Appendix. Limits and scaling of shifted COCG

Collinear residuals

Let H be real symmetric, b a real unit vector and A = z₀ − H. We solve (A + σ)x = b at energies z = z₀ + σ, with Im z₀ > 0, Im z > 0 and no rounding errors. For the seed (σ = 0), the conjugate orthogonal conjugate-gradient (COCG) method starts from x₀ = 0, r₀ = p₀ = b and iterates until the residual vanishes:

αₙ = rₙᵀrₙ/(pₙᵀApₙ), xₙ₊₁ = xₙ + αₙpₙ, rₙ₊₁ = rₙ − αₙApₙ,
βₙ = rₙ₊₁ᵀrₙ₊₁/(rₙᵀrₙ), pₙ₊₁ = rₙ₊₁ + βₙpₙ.

The Krylov space Kₙ = span(b, …, Aⁿ⁻¹b) is shift-invariant. The residual lies in Kₙ₊₁ and is orthogonal to Kₙ, hence parallel to Dₙ(H)b, where Dₙ(z) = ∏ⱼ(z − θⱼ) and θⱼ are the real eigenvalues of H projected on Kₙ. As a polynomial in A + σ it has constant term 1, so

rₙ(σ) = Dₙ(H)b/Dₙ(z) = rₙ/πₙ, πₙ = ∏ⱼ[1 + σ/(z₀ − θⱼ)]. (1)

Eliminating pₙ gives rₙ₊₁ = (1 + gₙ − αₙA)rₙ − gₙrₙ₋₁, with gₙ = βₙ₋₁αₙ/αₙ₋₁ and g₀ = 0. Replacing A by −σ turns the residual polynomial into πₙ:

πₙ₊₁ = (1 + αₙσ + gₙ)πₙ − gₙπₙ₋₁, π₀ = 1.

Substituting rₙ = πₙrₙ(σ) into the residual recurrence and the definition of βₙ yields

αₙ(σ) = αₙπₙ/πₙ₊₁, βₙ(σ) = βₙ(πₙ/πₙ₊₁)².

All energies therefore share one matrix-vector product per step.

Dimensions and shift

Since αₙ is an inverse energy, βₙ, gₙ and πₙ are dimensionless. Each factor in (1) crosses over at |σ| = |z₀ − θⱼ|. Far below and far above all crossovers, respectively,

πₙ = 1 + σ∑ⱼ1/(z₀ − θⱼ) + O(σ²),
πₙ = [σⁿ/Dₙ(z₀)][1 + ∑ⱼ(z₀ − θⱼ)/σ + O(σ⁻²)].

Three-site chain

Take site vectors e₁, e₂, e₃, zero on-site energies, hopping H₁₂ = H₂₃ = t > 0 and b = e₁. At energy z,

α₀ = 1/z, α₁ = z/(z² − t²), α₂ = (z² − t²)/[z(z² − 2t²)],
r₁ = (t/z)e₂, r₂ = [t²/(z² − t²)]e₃, r₃ = 0.

For z₀ = iη and real σ = E, the norm ρ = ‖r₂(E)‖ depends on E/t and η/t alone:

ρ = t²/√[(E² − t²)² + 2η²(E² + t²) + η⁴].

Its limits in the broadening η are

η ≪ |E² − t²|/√(E² + t²): ρ ≈ (t²/|E² − t²|)[1 − η²(E² + t²)/(E² − t²)²],
η ≪ t, E = ±t: ρ ≈ (t/2η)[1 − η²/(8t²)],
η ≫ √(E² + t²): ρ ≈ (t²/η²)[1 − (E² + t²)/η²].

Because

|π₂|² = 1 + E²(E² + 2η² − 2t²)/(t² + η²)²,

the shifted residual exceeds the seed's for 0 < E² < 2(t² − η²), peaking at t/(2η) when E² = t² − η². This window closes at η = t.

The residual norm ρ is plotted against E/t for η/t = 0.1, 0.3 and 1, with the seed value and the window edge marked for the smallest broadening. The peak near E = t flattens as η grows and is gone at η = t, where ρ falls monotonically from its seed value. Far above the crossover all three curves merge into ρ ≈ t²/E².

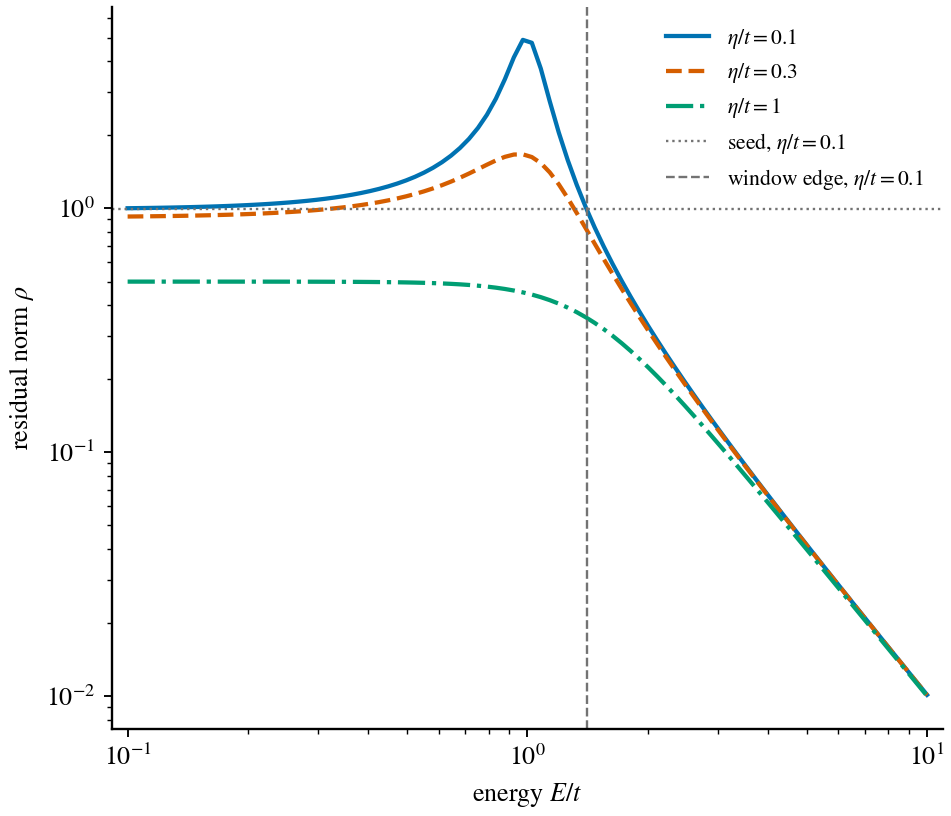

For an assumed t = 1 eV and given η = 0.1 eV, the shift crossover lies at 1.005 eV and the window ends at |E| = 1.41 eV. The residual norm rises from 0.990 at the seed to 5 at |E| = 0.995 eV. Below, near and above the crossover:

E = 0.1 eV: |π₂| = 0.990, ρ = 1.00
E = 1 eV: |π₂| = 0.198, ρ = 4.99
E = 10 eV: |π₂| = 98.0, ρ = 0.0101

Cost

Count multiplications of vector components alone. With N sites and M multiplications per matrix-vector product, a seed step costs M + 5N. Updating k components of x(σ) and p(σ) costs 3k per shift. With q = (M + 5N)/(3k) and equal step counts, the gain over separate solutions at m energies, seed included, is

S = mq/(q + m − 1).

Thus S ≈ m[1 − (m − 1)/q] for m − 1 ≪ q, and S ≈ q[1 − (q − 1)/m] for m ≫ q, with crossover at m = q + 1. For the chain's Green's function element e₁ᵀx (N = 3, M = 7, k = 1), the crossover lies at m ≈ 8.3 and the gain saturates at 7.33.